\section*{The dilute liquidus slope of germanium in silicon: a wrong attempt and its repair}

\section{The question and the model}
\label{sec:model}

A silicon melt with a solute mole fraction $x_l$ is in equilibrium with a crystal at the liquidus temperature $T_L(x_l)$. For pure silicon this is the melting point $T_m$. The quantity sought is the initial slope
\begin{equation}
m=\lim_{x_l\to0}\frac{dT_L}{dx_l},
\end{equation}
with germanium as the solute. Section~\ref{sec:wrong} contains a wrong calculation of $m$; the result to use is Eq.~\eqref{eq:result}.

The subscripts $l$ and $s$ denote the melt and the crystal. Compositions are mole fractions, quoted in atomic percent (at.\%), and slopes are in kelvin per unit mole fraction. A negative $m$ means that the solute lowers the liquidus. The molar latent heat $L$ is the heat absorbed when one mole of pure silicon melts, so $L>0$, and $R$ is the gas constant. The model has three premises.

First, the system has two components and is at constant pressure. The interface is flat and in equilibrium, so each component has the same chemical potential on both sides of it.

Second, germanium substitutes for silicon, and each phase $\varphi=l,s$ is an ideal dilute solution with the molar Gibbs energy
\begin{equation}
g_\varphi=(1-x)\,\mu^\circ_{\mathrm{Si},\varphi}+x\,\mu^\circ_{\mathrm{Ge},\varphi}
+RT\left[x\ln x+(1-x)\ln(1-x)\right].
\label{eq:g}
\end{equation}
Here $\mu^\circ_{\mathrm{Si},\varphi}(T)$ is the molar Gibbs energy of pure silicon in that phase, and $\mu^\circ_{\mathrm{Ge},\varphi}(T)$ is the reference potential of germanium surrounded by silicon. The chemical potentials are $g-x\,\partial g/\partial x$ for the host and $g+(1-x)\,\partial g/\partial x$ for the solute, which gives
\begin{align}
\mu_{\mathrm{Si},\varphi}&=\mu^\circ_{\mathrm{Si},\varphi}+RT\ln(1-x_\varphi),
\label{eq:muSi}\\
\mu_{\mathrm{Ge},\varphi}&=\mu^\circ_{\mathrm{Ge},\varphi}+RT\ln x_\varphi .
\label{eq:muGe}
\end{align}

Third, the enthalpies and entropies of transfer from crystal to melt are independent of temperature. For silicon they are $L$ and $L/T_m$; for the dissolved germanium we call them $H$ and $S$. Thus
\begin{equation}
\mu^\circ_{\mathrm{Si},l}-\mu^\circ_{\mathrm{Si},s}=L\left(1-\frac{T}{T_m}\right),
\qquad
\mu^\circ_{\mathrm{Ge},l}-\mu^\circ_{\mathrm{Ge},s}=H-TS .
\label{eq:fusion}
\end{equation}

Equating the germanium potentials of Eq.~\eqref{eq:muGe} in the two phases gives $RT\ln(x_s/x_l)=H-TS$. The ratio of the equilibrium compositions is therefore
\begin{equation}
\frac{x_s}{x_l}=\kappa(T)=k\exp\left[\frac{H}{R}\left(\frac1T-\frac1{T_m}\right)\right],
\label{eq:kappa}
\end{equation}
where $k=\kappa(T_m)$ is the equilibrium segregation coefficient at infinite dilution.

For the numbers we take the assumed parameters $T_m=1700$~K, $L=50$~kJ/mol, $k=0.33$ and $H=40$~kJ/mol. All numerical results below belong to this model of germanium in silicon. Two combinations recur:
\begin{equation}
\theta=\frac{RT_m}{L}=0.283,
\qquad
A=\frac{RT_m^2}{L}=481\ \mathrm{K}.
\end{equation}
The working example is a melt with $x_l=1$~at.\% of germanium.

\section{A wrong attempt}
\label{sec:wrong}

\textbf{The argument in this section is wrong, and so is its answer.} One of its five numbered lines is faulty, and the lines after it inherit the fault.

At the liquidus, silicon has the same chemical potential in the crystal and in the melt:
\begin{equation}
\mu_{\mathrm{Si},s}=\mu_{\mathrm{Si},l}.
\tag{W1}
\end{equation}
In the melt the silicon is diluted by germanium, so
\begin{equation}
\mu_{\mathrm{Si},l}=\mu^\circ_{\mathrm{Si},l}+RT\ln(1-x_l).
\tag{W2}
\end{equation}
The crystal rejects germanium and holds a mere $0.33$~at.\% of it. The attempt therefore treats the crystal as pure silicon:
\begin{equation}
\mu_{\mathrm{Si},s}=\mu^\circ_{\mathrm{Si},s}.
\tag{W3}
\end{equation}
Call the temperature that satisfies these three lines $T_w$. With Eq.~\eqref{eq:fusion} they give $L(1-T_w/T_m)+RT_w\ln(1-x_l)=0$, or
\begin{equation}
\frac1{T_w}=\frac1{T_m}-\frac RL\ln(1-x_l).
\tag{W4}
\end{equation}
Differentiation gives $-T_w^{-2}\,dT_w/dx_l=R/[L(1-x_l)]$, and the limit $x_l\to0$ yields
\begin{equation}
m_w=-\frac{RT_m^2}{L}=-481\ \mathrm{K}
\qquad\text{(wrong)}.
\tag{W5}
\end{equation}
On this slope the example melt would begin to freeze $4.81$~K below $T_m$. That figure is wrong.

\section{The symptom}
\label{sec:symptom}

Line (W5) has the dimension of a temperature, so a check of units does not expose it. What gives it away is that $k$ is absent. It predicts the same depression for a solute that stays in the melt as for one that enters the crystal freely. Two tests turn this observation into a contradiction.

\subsection*{A solute that is merely a label}

Imagine attaching a label to some of the silicon atoms without changing any of their properties, and call the labelled atoms the solute. The reference potential of this solute equals that of silicon in each phase. Hence $H=L$ and $S=L/T_m$, and Eq.~\eqref{eq:kappa} has $k=1$.

For this solute, Eq.~\eqref{eq:g} at equal compositions of the two phases gives
\begin{equation}
g_l(x,T)-g_s(x,T)=L\left(1-\frac{T}{T_m}\right),
\end{equation}
because the mixing terms cancel. At $T_m$ the two Gibbs energies coincide for every $x$, and so do the chemical potentials derived from them. A melt and a crystal of the same composition are then in equilibrium at $T_m$, and the liquidus is flat: $m=0$.

Line (W5) instead predicts that labelling $1$~at.\% of the atoms lowers the freezing point by $4.81$~K. A label that changes no property cannot do that, so (W5) cannot be the slope for a general solute.

\subsection*{Putting the answer back}

The second test uses the germanium model itself. Form a small amount of crystal of composition $x_s$ from a large melt of composition $x_l$. Per mole of crystal formed, the Gibbs energy changes by
\begin{equation}
\Delta g=(1-x_s)\left(\mu_{\mathrm{Si},s}-\mu_{\mathrm{Si},l}\right)
+x_s\left(\mu_{\mathrm{Ge},s}-\mu_{\mathrm{Ge},l}\right).
\label{eq:dg}
\end{equation}
At the true liquidus, with $x_s=\kappa x_l$, both differences vanish and $\Delta g=0$.

Now evaluate Eq.~\eqref{eq:dg} at the temperature $T_w$ of (W4), with $x_s=\kappa(T_w)x_l$ and with the potentials of Eqs.~\eqref{eq:muSi} and \eqref{eq:muGe}. The germanium difference vanishes by the choice of $x_s$. Line (W4) makes $\mu_{\mathrm{Si},l}$ equal to $\mu^\circ_{\mathrm{Si},s}$, so the silicon difference is $RT_w\ln(1-x_s)$. This leaves
\begin{equation}
\Delta g(T_w)=(1-x_s)\,RT_w\ln(1-x_s)<0 .
\label{eq:residual}
\end{equation}
For the example melt, $\Delta g(T_w)=-46.8$~J/mol. The melt can still lower its Gibbs energy by freezing, so at the claimed liquidus it is supercooled.

To leading order in the compositions, $\Delta g$ rises with temperature at the rate $L/T_m$, by Eq.~\eqref{eq:fusion}. The residual therefore places the true liquidus above $T_w$ by about
\begin{equation}
\frac{T_m}{L}\,\lvert\Delta g(T_w)\rvert=1.59\ \mathrm{K}.
\label{eq:gap}
\end{equation}

\section{The faulty line}

The faulty line is (W3). Line (W1) is the equilibrium condition, (W2) is Eq.~\eqref{eq:muSi} for the melt, and (W4) and (W5) follow from the first three lines by correct algebra. Line (W3) drops the term $RT\ln(1-x_s)$ that Eq.~\eqref{eq:muSi} requires for the crystal.

The excuse was that $x_s$ is small compared with 1. That is the wrong comparison. The whole shift of the liquidus comes from the term $RT\ln(1-x_l)$, which is itself small, so the dropped term must be compared with that one. Along the liquidus their ratio is
\begin{equation}
\lim_{x_l\to0}\frac{RT\ln(1-\kappa x_l)}{RT\ln(1-x_l)}=k .
\label{eq:ratio}
\end{equation}
Both terms are of first order in the concentration. Diluting the melt shrinks them together and leaves the dropped term at the fraction $k$ of the retained one.

The two terms also act in opposite directions. Germanium in the melt lowers the chemical potential of silicon there, which favours melting. Germanium in the crystal lowers the chemical potential of silicon there, which favours freezing. Line (W3) counts the first effect and discards the second; it describes a crystal that takes up no solute, the case $k=0$.

\section{The mended derivation}

Keep (W1) and (W2), and replace (W3) by
\begin{equation}
\mu_{\mathrm{Si},s}=\mu^\circ_{\mathrm{Si},s}+RT\ln(1-x_s).
\end{equation}
With Eq.~\eqref{eq:fusion}, equality of the silicon potentials becomes
\begin{equation}
L\left(1-\frac{T_L}{T_m}\right)+RT_L\ln(1-x_l)=RT_L\ln(1-x_s).
\end{equation}
Divide by $RT_L$ and insert $x_s=\kappa x_l$, which expresses the equality of the germanium potentials:
\begin{equation}
\frac LR\left(\frac1{T_L}-\frac1{T_m}\right)
=\ln\frac{1-\kappa(T_L)\,x_l}{1-x_l}.
\label{eq:liq}
\end{equation}
This equation defines the liquidus of the model, with both equilibrium conditions satisfied.

Differentiate it with respect to $x_l$, remembering that $\kappa$ depends on $T_L$. With $\kappa'=d\kappa/dT$,
\begin{equation}
-\frac{L}{RT_L^2}\frac{dT_L}{dx_l}
=\frac1{1-x_l}-\frac{\kappa+x_l\,\kappa'\,dT_L/dx_l}{1-\kappa x_l}.
\end{equation}
As $x_l\to0$, $T_L\to T_m$ and $\kappa\to k$, while the term with $\kappa'$ vanishes because it carries a factor $x_l$. The right side tends to $1-k$, and the slope is
\begin{equation}
\boxed{\,m=-\frac{RT_m^2}{L}\,(1-k)\,}
\label{eq:result}
\end{equation}
To first order in the concentration, the depression of the liquidus is thus
\begin{equation}
T_m-T_L=A(1-k)\,x_l=A\,(x_l-x_s).
\label{eq:linear}
\end{equation}
It is set by the difference between the compositions of melt and crystal.

Equation~\eqref{eq:result} passes the label test, since $k=1$ gives $m=0$. At $k=0$ it returns (W5), as it must for a pure crystal. For $k<1$ the liquidus falls with added solute, and for $k>1$ it rises.

\subsection*{Range of validity}

Equation~\eqref{eq:result} is the limit $x_l\to0$ for a binary system at constant pressure with a flat interface in equilibrium. It does not contain $H$, so the temperature dependence of the segregation coefficient does not affect it.

It also survives an interaction between solute atoms, represented by a term $w_\varphi x^2$ added to Eq.~\eqref{eq:g}. Such a term adds $-w_\varphi x^2$ to the silicon potential and $w_\varphi(2x-x^2)$ to the germanium potential. The first addition is of second order. The second changes $x_s/x_l$ at first order and hence $x_s$ at second order. Neither changes the initial slope.

For the model of Section~\ref{sec:model}, which has $w_\varphi=0$, we can work out what the linear form costs at finite concentration. Write $y$ for the left side of Eq.~\eqref{eq:liq} and $\eta=H/L$. Then $\kappa=k\,e^{\eta y}$ and $T_L=T_m/(1+\theta y)$. Expanding the logarithm and using $y\simeq(1-k)x_l$ inside $\kappa$ gives
\begin{equation}
y=(1-k)\,x_l+\left[\frac{1-k^2}{2}-\eta k(1-k)\right]x_l^2+O(x_l^3).
\end{equation}
Since $T_m-T_L=A\,[\,y-\theta y^2+O(y^3)\,]$, it follows that
\begin{align}
T_m-T_L&=A(1-k)\,x_l\left[1+b\,x_l+O(x_l^2)\right],
\label{eq:second}\\
b&=\frac{1+k}{2}-\eta k-\theta(1-k).
\end{align}
The assumed parameters give $b=0.212$. In the example melt, the second-order term changes the depression by $0.21$\,\%.

\section{The size of the error}

With $k=0.33$, the mended slope is
\begin{equation}
m=-322\ \mathrm{K},
\end{equation}
against the wrong value of $-481$~K. The example melt begins to freeze $3.22$~K below $T_m$, where the wrong attempt gave $4.81$~K.

To first order, the absolute error in the liquidus temperature is
\begin{equation}
T_L-T_w=Ak\,x_l=A\,x_s ,
\label{eq:abs}
\end{equation}
which is $1.59$~K in the example. This agrees within 1\,\% with Eq.~\eqref{eq:gap}, so the omitted factor accounts for the residual found in the second test.

For $k<1$, the relative error in the magnitude of the slope is
\begin{equation}
\frac{\lvert m_w\rvert-\lvert m\rvert}{\lvert m\rvert}=\frac{k}{1-k}.
\label{eq:rel}
\end{equation}
For the germanium model the wrong slope is too steep by $49.3$\,\%. Equation~\eqref{eq:rel} contains neither $T_m$ nor $L$, so this percentage rests on the assumed $k$ alone.

The following table gives the depression below $T_m$ from the wrong slope, from the mended slope, and from a numerical solution of Eq.~\eqref{eq:liq} without expansion.

\begin{center}
\begin{tabular}{cccc}
\hline
$x_l$ (at.\%) & Wrong, $Ax_l$ (K) & Mended, $A(1-k)x_l$ (K) & Eq.~\eqref{eq:liq} (K)\\
\hline
0.5 & 2.40 & 1.61 & 1.61\\
1.0 & 4.81 & 3.22 & 3.23\\
2.0 & 9.61 & 6.44 & 6.47\\
5.0 & 24.03 & 16.10 & 16.27\\
\hline
\end{tabular}
\end{center}

In the last row, linearising Eq.~\eqref{eq:liq} changes the depression by $0.17$~K, whereas omitting the factor $1-k$ changes it by $7.93$~K. The relative error of linearising vanishes with $x_l$, by Eq.~\eqref{eq:second}. The relative error of the omission stays at $k/(1-k)$.

The wrong and the mended straight lines are compared with the numerical solution of Eq.~\eqref{eq:liq} in the figure, which shows the depression against $x_l$ for $T_m=1700$~K, $L=50$~kJ/mol, $k=0.33$ and $H=40$~kJ/mol. The mended line is the tangent to the full solution at $x_l=0$ and falls only slightly below it as the melt grows richer in germanium. The wrong line is too steep from the start and lies above the mended one by $Akx_l$.

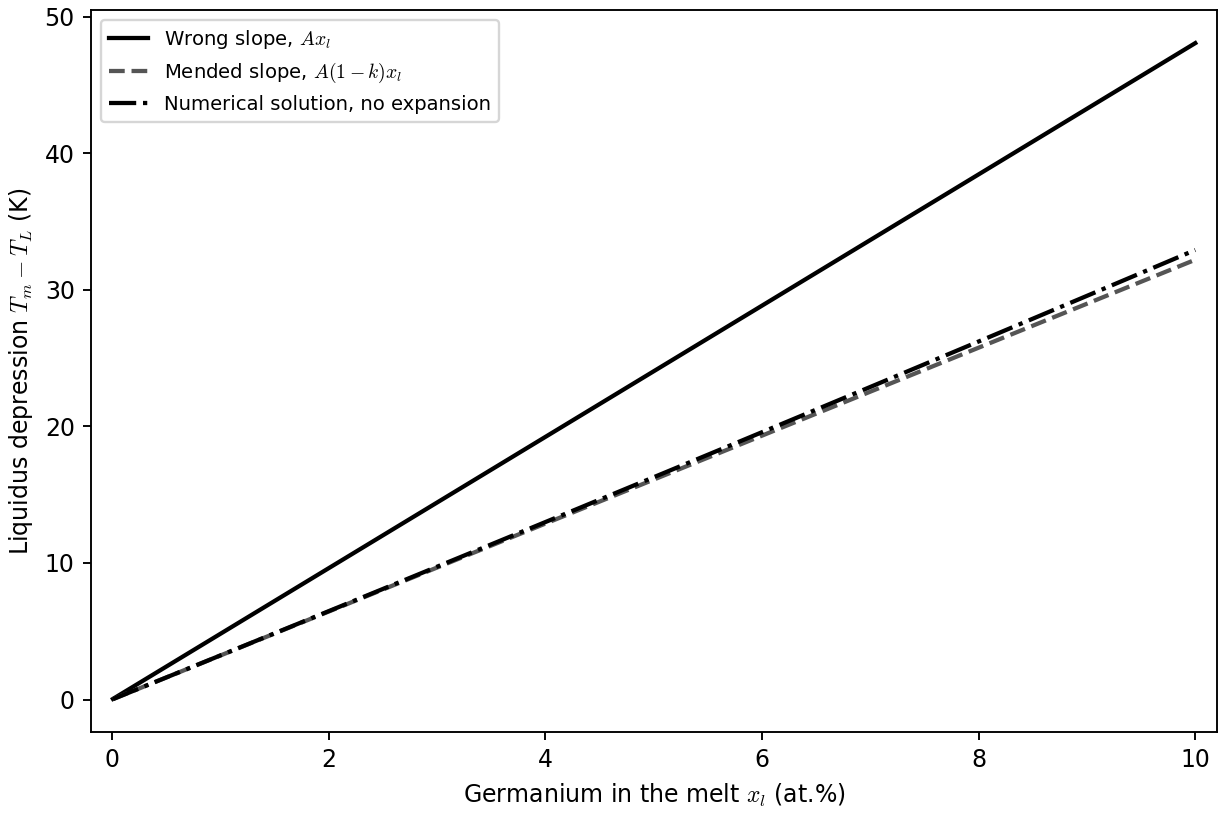

The next table keeps $T_m$, $L$ and $x_l=1$~at.\% and varies the segregation coefficient.

\begin{center}
\begin{tabular}{ccc}
\hline
$k$ & Mended depression (K) & Overestimate by (W5) (\%)\\
\hline
0.01 & 4.76 & 1.01\\
0.10 & 4.33 & 11.1\\
0.33 & 3.22 & 49.3\\
0.80 & 0.961 & 400\\
\hline
\end{tabular}
\end{center}

If you can tolerate a relative error $\varepsilon$ in the slope, Eq.~\eqref{eq:rel} permits dropping the factor when $k\le\varepsilon/(1+\varepsilon)$. A tolerance of $5$\,\% requires $k\le0.0476$, which the germanium model fails. For $k>1$ the wrong attempt also has the wrong sign: a solute with $k=1.25$ raises the liquidus of this melt by $1.20$~K, while (W5) predicts a fall.

\section{How the error reaches growth quantities}

The three calculations below use the linear liquidus, Eq.~\eqref{eq:linear}, with a constant segregation coefficient $0<k<1$.

\subsection*{Melt composition from a temperature reading}

Suppose that the liquidus of a melt is read as $\delta T=3$~K below $T_m$. Solving Eq.~\eqref{eq:linear} for the composition gives
\begin{equation}
x_l=\frac{\delta T}{A(1-k)}=0.932\ \text{at.\%}.
\end{equation}
The wrong slope gives $\delta T/A=0.624$~at.\%, which understates the germanium content by the fraction $k$.

\subsection*{The freezing interval}

An alloy of overall composition $x_0$ begins to freeze at $T_m+mx_0$. In equilibrium freezing, the last melt disappears when the crystal has reached $x_s=x_0$. That melt has $x_l=x_0/k$, so the solidus temperature is $T_m+mx_0/k$. The interval between the two temperatures is
\begin{equation}
\Delta T_0=-m\,x_0\,\frac{1-k}{k}=A\,x_0\,\frac{(1-k)^2}{k}.
\label{eq:interval}
\end{equation}
The factor $1-k$ appears twice. One factor comes from the composition gap $x_0/k-x_0$, and the other is inside $m$. Seeing $1-k$ in the middle expression is therefore no reason to leave it out of the slope.

For $x_0=1$~at.\%, Eq.~\eqref{eq:interval} gives $6.54$~K. With $m_w$ in place of $m$ it gives $9.76$~K.

\subsection*{The onset of constitutional supercooling}

Let a flat interface advance at constant speed $v$ into a melt without convection, with solute diffusivity $D$ and composition $x_0$ far ahead. Take equal molar volumes for both phases, no diffusion in the crystal, and equilibrium at the interface. With $z$ the distance into the melt, the steady state in the frame of the interface obeys
\begin{equation}
D\frac{d^2x_l}{dz^2}+v\frac{dx_l}{dz}=0,
\qquad
-D\left.\frac{dx_l}{dz}\right|_{z=0}=v(1-k)\,x_l(0).
\end{equation}
The boundary condition says that diffusion carries away the solute that the crystal rejects. The solution is
\begin{equation}
x_l(z)=x_0\left[1+\frac{1-k}{k}\,e^{-vz/D}\right].
\end{equation}
The melt at the interface has the composition $x_0/k$ and the temperature $T_i=T_m+mx_0/k$. Ahead of it, the local liquidus rises as
\begin{equation}
T_L(z)=T_i+\Delta T_0\left(1-e^{-vz/D}\right).
\end{equation}

Let the actual temperature be $T_i+Gz$, with a gradient $G>0$. The melt is constitutionally supercooled wherever this lies below $T_L(z)$. The curve $T_L(z)$ is concave and has the initial slope $v\,\Delta T_0/D$, so no part of the melt is supercooled when $G\ge v\,\Delta T_0/D$. The limiting speed is
\begin{equation}
v_c=\frac{GD}{\Delta T_0}=\frac{GD\,k}{A\,x_0\,(1-k)^2}.
\end{equation}

With the assumed values $D=0.02$~mm$^2$/s and $G=2$~K/mm, and with $x_0=1$~at.\%, the model gives $v_c=6.12$~$\mu$m/s. The wrong slope gives $(1-k)\,v_c=4.10$~$\mu$m/s, which understates the limiting speed by $33$\,\%.